\section*{Matching condition of an L-section reflectometry circuit}

A charge sensor of resistance $R$, shunted by a capacitance $C$ and joined to a transmission line of impedance $Z_0$ through a series inductance $L$, reflects no power at one frequency when $R=L/(CZ_0)$ and $R>Z_0$. We derive this condition from Kirchhoff's laws and obtain from it the readout contrast, the bandwidth and the effect of losses. We then evaluate the results for a model of a superconducting NbN spiral connected to a silicon single-electron transistor (SET).

\section{Premises and conventions}

\begin{enumerate}
\item \textbf{Sensor.} The SET sits at a fixed bias point. Its radio-frequency current is taken to be linear in the radio-frequency voltage and to follow it without delay, so the SET is a resistor with differential resistance $R>0$. The spin state to be read has been converted into one of two charge configurations. These give the resistances $R_1$ and $R_2>R_1$ and leave the other circuit elements unchanged.
\item \textbf{Network.} The SET connects a node, called the sensor node, to ground. The total capacitance from this node to ground is $C$, which is therefore in parallel with $R$. An inductance $L$ connects the sensor node to the end of the line. Both $L$ and $C$ are lumped, linear and independent of frequency, and there is no capacitance across the inductor. They are lossless until Section~\ref{sec:loss}.
\item \textbf{Line.} The line is lossless and has a real characteristic impedance $Z_0$. Its far end is terminated in $Z_0$, so a wave reflected by the network does not come back. Wave amplitudes refer to the plane where the line meets the inductor.
\item \textbf{Phasors.} A steady signal is written $v(t)=\mathrm{Re}(Ve^{j\omega t})$, with $j^2=-1$ and $\omega=2\pi f>0$. Amplitudes are peak values. An inductor then has impedance $j\omega L$, a capacitor has admittance $j\omega C$, and the mean power entering a load is $\frac12\mathrm{Re}(VI^*)$.
\end{enumerate}

The two reactive elements define a frequency and an impedance,
\begin{equation}
\omega_0=\frac{1}{\sqrt{LC}},\qquad Z_c=\sqrt{\frac{L}{C}},
\label{eq:def}
\end{equation}
so that $\omega_0L=1/(\omega_0C)=Z_c$.

\section{Reflection at the end of the line}

Let $V_+$ be the amplitude of the incident wave and $V_-$ that of the reflected wave. Each wave carries a current equal to its voltage divided by $Z_0$, directed along its propagation. The voltage across the load and the current into it are therefore
\begin{equation}
V=V_++V_-,\qquad I=\frac{V_+-V_-}{Z_0}.
\label{eq:waves}
\end{equation}
A load of impedance $Z$ imposes $V=ZI$. Inserting Eq.~\eqref{eq:waves} gives $Z_0(V_++V_-)=Z(V_+-V_-)$, and solving for the ratio of the amplitudes gives the reflection coefficient
\begin{equation}
\Gamma\equiv\frac{V_-}{V_+}=\frac{Z-Z_0}{Z+Z_0}.
\label{eq:gamma}
\end{equation}
In the product $VI^*$ the cross terms $V_-V_+^*-V_+V_-^*$ are purely imaginary, so the mean power absorbed by the load is
\begin{equation}
P=\frac{|V_+|^2}{2Z_0}\left(1-|\Gamma|^2\right).
\label{eq:power}
\end{equation}
We call the load \emph{matched} when $\Gamma=0$, that is, when it absorbs all the incident power. By Eq.~\eqref{eq:gamma} this means $Z=Z_0$. Since $Z_0$ is real, matching amounts to two real conditions: $\mathrm{Im}\,Z=0$ and $\mathrm{Re}\,Z=Z_0$.

Eliminating $V_-$ from Eq.~\eqref{eq:waves} gives a relation needed below,
\begin{equation}
V=2V_+-Z_0I.
\label{eq:source}
\end{equation}
The line thus acts on the network as a voltage source $2V_+$ in series with a resistance $Z_0$.

\section{Impedance and resonance}

The admittances of the sensor and the capacitor add, so the pair has the impedance
\begin{equation}
Z_p=\frac{1}{1/R+j\omega C}=\frac{R}{1+j\omega RC}.
\label{eq:zp}
\end{equation}
The inductor is in series with this pair, so $Z=j\omega L+Z_p$. Multiplying the numerator and denominator of $Z_p$ by $1-j\omega RC$ separates the real and imaginary parts:
\begin{equation}
Z=\frac{R}{1+\omega^2R^2C^2}+j\omega\left(L-\frac{R^2C}{1+\omega^2R^2C^2}\right).
\label{eq:z}
\end{equation}

We define the resonance frequency $\omega_r$ as the positive frequency at which the reactance $\mathrm{Im}\,Z$ vanishes. The second term in the bracket falls monotonically from $R^2C$ to zero as $\omega$ rises from zero. The bracket therefore has one positive root if $R^2C>L$, which is $R>Z_c$, and none otherwise. At the root,
\begin{equation}
1+\omega_r^2R^2C^2=\frac{R^2C}{L}.
\label{eq:root}
\end{equation}
Solving for the frequency gives
\begin{equation}
\omega_r^2=\frac{1}{LC}-\frac{1}{R^2C^2}=\omega_0^2\left(1-\frac{Z_c^2}{R^2}\right).
\label{eq:wr}
\end{equation}
The left side of Eq.~\eqref{eq:root} is also the denominator of the real part in Eq.~\eqref{eq:z}. Substituting it there gives the resonant resistance
\begin{equation}
Z(\omega_r)=\frac{L}{RC}=\frac{Z_c^2}{R}\qquad(R>Z_c).
\label{eq:zr}
\end{equation}
No expansion was made in this step. At resonance the network inverts the sensor resistance: a larger $R$ appears to the line as a smaller resistance.

The inversion can be traced to the flow of energy. The voltage on the sensor node is $V_s=Z_pI$, and Eqs.~\eqref{eq:zp} and \eqref{eq:root} give $|V_s|=Z_c|I|$ at resonance. This is the statement $C|V_s|^2=L|I|^2$ that the capacitor and the inductor store equal mean energies. The sensor then dissipates $|V_s|^2/(2R)=\frac12|I|^2Z_c^2/R$, which is the power that the current $I$ would deliver to a resistance $Z_c^2/R$.

To see what happens at $\omega_0$ itself, put $\delta=Z_c/R$. Then $\omega_0RC=1/\delta$ and $Z_p=Z_c/(\delta+j)$. Adding $j\omega_0L=jZ_c$ gives
\begin{equation}
Z(\omega_0)=\frac{jZ_c\delta}{\delta+j}=\frac{L}{RC}\,\frac{1}{1-j\delta}.
\label{eq:zw0}
\end{equation}
This differs from $L/(RC)$ by a relative amount of modulus $\delta/\sqrt{1+\delta^2}$, which is less than $\delta$. Likewise, Eq.~\eqref{eq:wr} gives $\omega_r=\omega_0[1-\delta^2/2+O(\delta^4)]$. For $R\gg Z_c$ the resonance therefore lies close to $\omega_0$, and the impedance at $\omega_0$ is close to $L/(RC)$.

\section{The matching condition}

The first matching condition, $\mathrm{Im}\,Z=0$, fixes the drive frequency at $\omega_r$. The second, $\mathrm{Re}\,Z=Z_0$, then reads $L/(RC)=Z_0$ by Eq.~\eqref{eq:zr}. The sensor resistance that is matched to the line is therefore
\begin{equation}
\boxed{R_m=\frac{L}{CZ_0}}
\label{eq:match}
\end{equation}
or, equivalently, $Z_c=\sqrt{R_mZ_0}$: the impedance of the resonator is the geometric mean of the two resistances that it joins.

The resonance has to exist at this resistance, which requires $R_m>Z_c$. Define
\begin{equation}
\epsilon=\frac{Z_0}{Z_c}=\frac{Z_c}{R_m}=\sqrt{\frac{Z_0}{R_m}},
\label{eq:eps}
\end{equation}
where the three forms agree by Eq.~\eqref{eq:match}. The requirement is $\epsilon<1$, so the statements $R_m>Z_c$, $Z_c>Z_0$ and $R_m>Z_0$ are equivalent. Under premises 1--4, a network with $Z_c>Z_0$ has one matched pair of resistance and positive frequency, and a network with $Z_c\le Z_0$ has none. Setting $R=R_m$ in Eq.~\eqref{eq:wr} gives the matching frequency
\begin{equation}
\omega_m=\omega_0\sqrt{1-\epsilon^2}=\frac{1}{\sqrt{LC}}\sqrt{1-\frac{Z_0}{R_m}}.
\label{eq:wm}
\end{equation}
If the sensor has $R=R_m$ but the drive is at $\omega_0$, Eq.~\eqref{eq:zw0} gives $Z=Z_0/(1-j\epsilon)$. Equation~\eqref{eq:gamma} then leaves a residual reflection
\begin{equation}
\Gamma(\omega_0)=\frac{j\epsilon}{2-j\epsilon},\qquad|\Gamma(\omega_0)|=\frac{\epsilon}{\sqrt{4+\epsilon^2}}.
\label{eq:resid}
\end{equation}

To choose components, we invert these relations. Let $Q=\omega_mR_mC$. The real part of Eq.~\eqref{eq:z} at the match reads $Z_0=R_m/(1+Q^2)$, which fixes $Q$. The definition of $Q$ then gives $C$, and Eq.~\eqref{eq:match} gives $L$:
\begin{equation}
Q=\sqrt{\frac{R_m}{Z_0}-1},\qquad C=\frac{Q}{\omega_mR_m},\qquad L=\frac{QZ_0}{\omega_m}.
\label{eq:design}
\end{equation}
A target resistance and a target frequency thus determine both components. If instead $C$ is fixed by the layout, the target resistance determines both $L=Z_0R_mC$ and $\omega_m=Q/(R_mC)$.

\section{Reflection and readout contrast}

During readout the drive frequency stays fixed while $R$ changes, so we need $\Gamma$ away from the match. Insert $Z=j\omega L+Z_p$ into Eq.~\eqref{eq:gamma} and multiply the numerator and denominator by $1+j\omega RC$. The result is $\Gamma=N/D$, with
\begin{align}
N&=R(1-\omega^2LC)-Z_0+j\omega(L-Z_0RC),\label{eq:n}\\
D&=R(1-\omega^2LC)+Z_0+j\omega(L+Z_0RC).\label{eq:d}
\end{align}
Now drive at $\omega_m$ and let $R$ take any positive value. Equation~\eqref{eq:wm} gives $1-\omega_m^2LC=Z_0/R_m$. Equation~\eqref{eq:design} gives $\omega_mL=QZ_0$ and $\omega_mC=Q/R_m$. With these substitutions both expressions factorise:
\begin{equation}
N=\frac{Z_0}{R_m}(R-R_m)(1-jQ),\qquad D=\frac{Z_0}{R_m}(R+R_m)(1+jQ).
\label{eq:factor}
\end{equation}
Their ratio is
\begin{equation}
\Gamma(\omega_m)=\frac{1-jQ}{1+jQ}\,\rho(R),\qquad\rho(R)=\frac{R-R_m}{R+R_m}.
\label{eq:rho}
\end{equation}
The prefactor has modulus one and does not depend on $R$. Apart from this fixed phase, the sensor reflects as if it terminated a line of impedance $R_m$. As $R$ varies, $\Gamma$ moves along a straight line through the origin of the complex plane, and its phase jumps by $\pi$ when $R$ passes through $R_m$. A detector that measures the quadrature along this line therefore records the whole change of the reflected wave.

For a small change of resistance, differentiating $\rho$ gives the response to a fractional change of $R$:
\begin{equation}
\left|R\frac{\partial\Gamma}{\partial R}\right|=\frac{2RR_m}{(R+R_m)^2}=\frac12\left(1-\rho^2\right).
\label{eq:sens}
\end{equation}
This is largest at $R=R_m$, where it equals $1/2$. The resistance that removes the reflection is thus also the one at which the reflection responds most strongly to a given fractional change.

For the two finite values $R_1$ and $R_2$, the reflected amplitudes differ in modulus of their difference by $S|V_+|$, where the contrast is
\begin{equation}
S=\rho(R_2)-\rho(R_1)=\frac{2(R_2-R_1)}{R_1+R_2+R_m+R_1R_2/R_m}.
\label{eq:contrast}
\end{equation}
Compare networks with different $R_m$, each driven at its own $\omega_m$ with the same incident amplitude. By the inequality of the arithmetic and geometric means, $R_m+R_1R_2/R_m\ge2\sqrt{R_1R_2}$, with equality when the two terms are equal. The denominator is then $(\sqrt{R_1}+\sqrt{R_2})^2$. Provided $\sqrt{R_1R_2}>Z_0$, the best choice and its contrast are
\begin{equation}
R_m=\sqrt{R_1R_2},\qquad S_{\max}=2\,\frac{\sqrt{R_2}-\sqrt{R_1}}{\sqrt{R_2}+\sqrt{R_1}}.
\label{eq:best}
\end{equation}
For this choice $\rho(R_1)=-\rho(R_2)$. The two states reflect equal powers and are distinguished by the phase of the reflected wave.

The linearity required by premise 1 concerns the voltage on the sensor, which differs from the incident voltage. Equation~\eqref{eq:source} gives $I=2V_+/(Z+Z_0)$, so $V_s=Z_pI=2V_+R/D$. Using Eq.~\eqref{eq:factor} and $1+Q^2=R_m/Z_0$, we find at $\omega_m$
\begin{equation}
|V_s|=2|V_+|\sqrt{\frac{R_m}{Z_0}}\,\frac{R}{R+R_m}.
\label{eq:vs}
\end{equation}
At the match the network raises the voltage by the factor $\sqrt{R_m/Z_0}$. The sensor then dissipates $|V_s|^2/(2R_m)=|V_+|^2/(2Z_0)$, in agreement with Eq.~\eqref{eq:power}.

\section{Bandwidth and response time}

Subtracting the squared moduli of Eqs.~\eqref{eq:n} and \eqref{eq:d} gives
\begin{equation}
|D|^2-|N|^2=4RZ_0(1-\omega^2LC)+4\omega^2LZ_0RC=4RZ_0.
\end{equation}
For $R=R_m$ the imaginary part of $N$ vanishes at every frequency, and $N=-R_mu$ with $u=(\omega^2-\omega_m^2)/\omega_0^2$. Since $Z_0/R_m=\epsilon^2$, the reflected power fraction is
\begin{equation}
|\Gamma|^2=\frac{|N|^2}{|N|^2+4R_mZ_0}=\frac{u^2}{u^2+4\epsilon^2}.
\end{equation}
Half of the power is reflected at $u=\pm2\epsilon$, that is, at $\omega_\pm=\omega_0\sqrt{1\pm2\epsilon-\epsilon^2}$. Both frequencies are real and positive when $\epsilon<\sqrt2-1$. The full width of the reflection dip is then
\begin{equation}
\Delta\omega=\omega_+-\omega_-=\frac{2}{R_mC}\left[1+\epsilon^2+O(\epsilon^4)\right].
\label{eq:bw}
\end{equation}
The last form follows by expanding the square roots and using $\epsilon\omega_0=1/(R_mC)$. At fixed $C$ and small $\epsilon$, matching to a larger resistance narrows the dip in inverse proportion.

The response in time follows from Kirchhoff's laws for the instantaneous inductor current $i$ and sensor voltage $v_s$. With the line replaced by the source of Eq.~\eqref{eq:source},
\begin{equation}
L\frac{di}{dt}=2v_+-Z_0i-v_s,\qquad C\frac{dv_s}{dt}=i-\frac{v_s}{R}.
\end{equation}
After a sudden change of $R$, the departure from the new steady state obeys these equations with $v_+=0$. Define the rates $\kappa_e=Z_0/L$, due to the line, and $\kappa_i=1/(RC)$, due to the sensor. Solutions proportional to $e^{st}$ require $(s+\kappa_e)(s+\kappa_i)+\omega_0^2=0$, whose roots are
\begin{equation}
s=-\frac{\kappa_e+\kappa_i}{2}\pm j\sqrt{\omega_0^2-\frac{(\kappa_e-\kappa_i)^2}{4}}.
\end{equation}
For $|\kappa_e-\kappa_i|<2\omega_0$ the transient oscillates, and its amplitude decays with the time constant
\begin{equation}
\tau=\frac{2}{Z_0/L+1/(RC)}.
\label{eq:tau}
\end{equation}
The equation $\kappa_e=\kappa_i$ is the same as Eq.~\eqref{eq:match}. Matching therefore means that the line and the sensor contribute equally to the damping, and at the match $\tau=R_mC=L/Z_0$.

\section{Losses in the network}
\label{sec:loss}

We now relax premise 2 by adding a resistance $r$ in series with the inductor and a resistance $R_p$ in parallel with the capacitor, both independent of frequency. The sensor and $R_p$ combine into $R_t$, with $1/R_t=1/R+1/R_p$. Equation~\eqref{eq:z} then holds with $R_t$ in place of $R$ and with $r$ added. Since $r$ is real, it leaves the reactance unchanged. The resonance is given by Eq.~\eqref{eq:wr} with $R_t$, and the resonant resistance is $r+L/(R_tC)$. Setting this equal to $Z_0$ gives
\begin{equation}
R_t=\frac{L}{C(Z_0-r)},\qquad\frac{1}{R}=\frac{C(Z_0-r)}{L}-\frac{1}{R_p}.
\label{eq:lossmatch}
\end{equation}
A match with finite positive $R$ requires $r<Z_0$ and $R_t<R_p$, together with $R_t>Z_c$ for the resonance to exist. Each kind of loss raises the matched sensor resistance above $R_m$.

The same current flows through $r$ and the parallel group, so the group receives the fraction $(Z_0-r)/Z_0$ of the incident power at the match. Within the group the voltage is common, and the sensor takes the fraction $R_t/R$. The share of the incident power that reaches the sensor is
\begin{equation}
\eta=\left(1-\frac{r}{Z_0}\right)\frac{R_t}{R}.
\label{eq:eta}
\end{equation}

The same factor governs the sensitivity. Equation~\eqref{eq:gamma} gives $d\Gamma/dZ=1/(2Z_0)$ at $Z=Z_0$. With $Z_p=1/(1/R_t+j\omega C)$ we have $R\,\partial Z/\partial R=Z_p^2/R$, and at the match $|Z_p|^2=R_t\,\mathrm{Re}\,Z_p=R_t(Z_0-r)$. The chain rule then gives
\begin{equation}
\left|R\frac{\partial\Gamma}{\partial R}\right|=\frac{R_t(Z_0-r)}{2Z_0R}=\frac{\eta}{2}.
\label{eq:losssens}
\end{equation}
A lossy network can thus have zero reflection while its sensitivity is reduced by $\eta$ from the value $1/2$ of Eq.~\eqref{eq:sens}.

\section{Illustration: an NbN spiral with a silicon SET}

We model the spiral as a superconducting strip of length $\ell$, width $w$ and thickness $d$, carrying a uniform current density $J$. Its carriers, of density $n$, charge $q$ and mass $m$, are taken to move without collisions. Newton's law then gives $dJ/dt=(nq^2/m)E$ for the field $E$ along the strip. With current $Jwd$ and voltage $E\ell$, the strip has a kinetic inductance $L_s\ell/w$, where $L_s=m/(nq^2d)$ is the inductance per square. This voltage adds to that induced by the magnetic flux, so
\begin{equation}
L=L_g+L_s\frac{\ell}{w},
\end{equation}
where $L_g$ is the geometric inductance of the spiral.

The line has $Z_0=50~\Omega$. All device parameters are assumed, so the results belong to the model and are not measured properties of NbN or silicon. For the spiral we assume $L_g=1~\mu$H, $L_s=0.08$~nH, $\ell=50$~mm and $w=2~\mu$m. For the SET and its wiring we assume $C=0.3$~pF, $R_1=100$~k$\Omega$ and $R_2=800$~k$\Omega$.

The kinetic inductance is $2~\mu$H, so $L=3~\mu$H and $Z_c=3.16$~k$\Omega$. This exceeds $Z_0$, so a match exists, with $\epsilon=0.0158$. Equations~\eqref{eq:match} and \eqref{eq:wm} give
\begin{equation}
R_m=200~\mathrm{k}\Omega,\qquad\frac{\omega_m}{2\pi}=167.7~\mathrm{MHz}.
\end{equation}
The matching frequency lies 21.0~kHz below $\omega_0/2\pi$. Driving at $\omega_0$ instead would leave $|\Gamma|=0.79\,\%$ by Eq.~\eqref{eq:resid}. The width of the matched dip, from Eq.~\eqref{eq:bw}, is $\Delta\omega/2\pi=5.31$~MHz.

The reflected power fraction $|\Gamma|^2$, from Eqs.~\eqref{eq:n} and \eqref{eq:d}, is plotted against the drive frequency for the three resistances $R_1$, $R_m$ and $R_2$, with $L=3~\mu$H, $C=0.3$~pF and $Z_0=50~\Omega$ held fixed. Only the matched dip reaches zero, and its two crossings of the half-power line are $\Delta\omega/2\pi$ apart. The dips for $R_1$ and $R_2$ lie at almost the same frequency, but at $\omega_m$ they leave the fractions 0.11 and 0.36 of the power reflected.

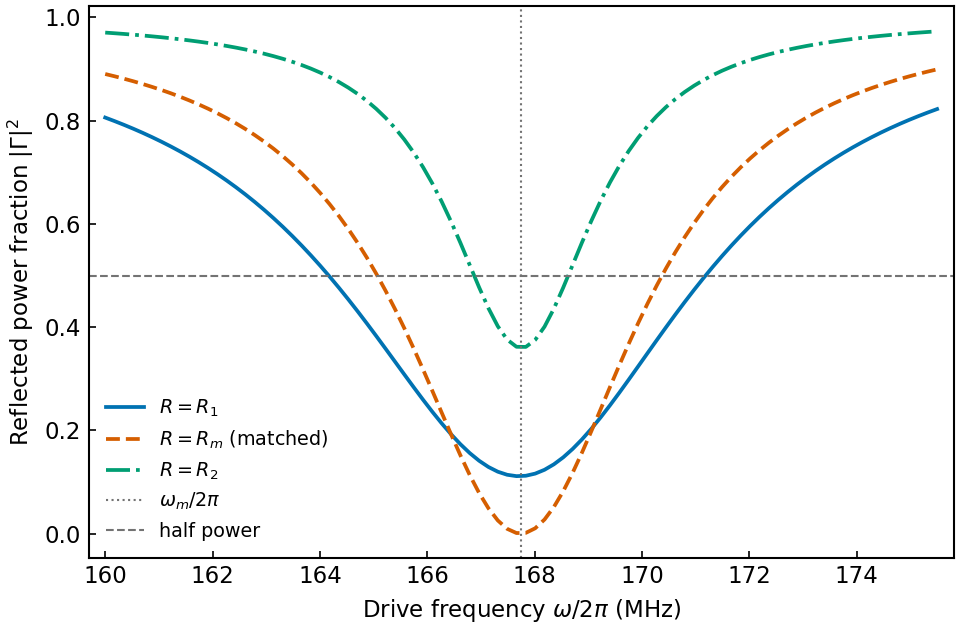

For an incident amplitude $|V_+|=1~\mu$V, Eqs.~\eqref{eq:zr}, \eqref{eq:rho}, \eqref{eq:vs} and \eqref{eq:tau} give the following values. The resonant resistance refers to each state's own $\omega_r$, while $\rho$ and $|V_s|$ refer to the drive at $\omega_m$.

\begin{center}
\begin{tabular}{lcccc}
\hline
$R$ & $L/(RC)$ ($\Omega$) & $\rho$ & $|V_s|$ ($\mu$V) & $\tau$ (ns)\\
\hline
$R_1$ & 100 & $-0.333$ & 42.2 & 40\\
$R_m$ & 50 & $0$ & 63.2 & 60\\
$R_2$ & 12.5 & $0.600$ & 101 & 96\\
\hline
\end{tabular}
\end{center}

The two states lie on opposite sides of the match, and their contrast is $S=0.933$. The optimum of Eq.~\eqref{eq:best} is $R_m=283$~k$\Omega$, which at the same $C$ needs $L=4.24~\mu$H and gives $S_{\max}=0.955$.

Finally, keep the original $L$ and add assumed losses $R_p=2000$~k$\Omega$ and $r=1~\Omega$. Equations~\eqref{eq:lossmatch} and \eqref{eq:eta} move the match to $R=227$~k$\Omega$, with $\eta=0.88$. With an assumed $r=25~\Omega$ instead, the match moves to $R=500$~k$\Omega$ and $\eta$ falls to $0.40$. By Eq.~\eqref{eq:losssens}, the inductor with the smaller series resistance gives 2.2 times the response to a fractional change of the SET resistance, each circuit being operated at its own match.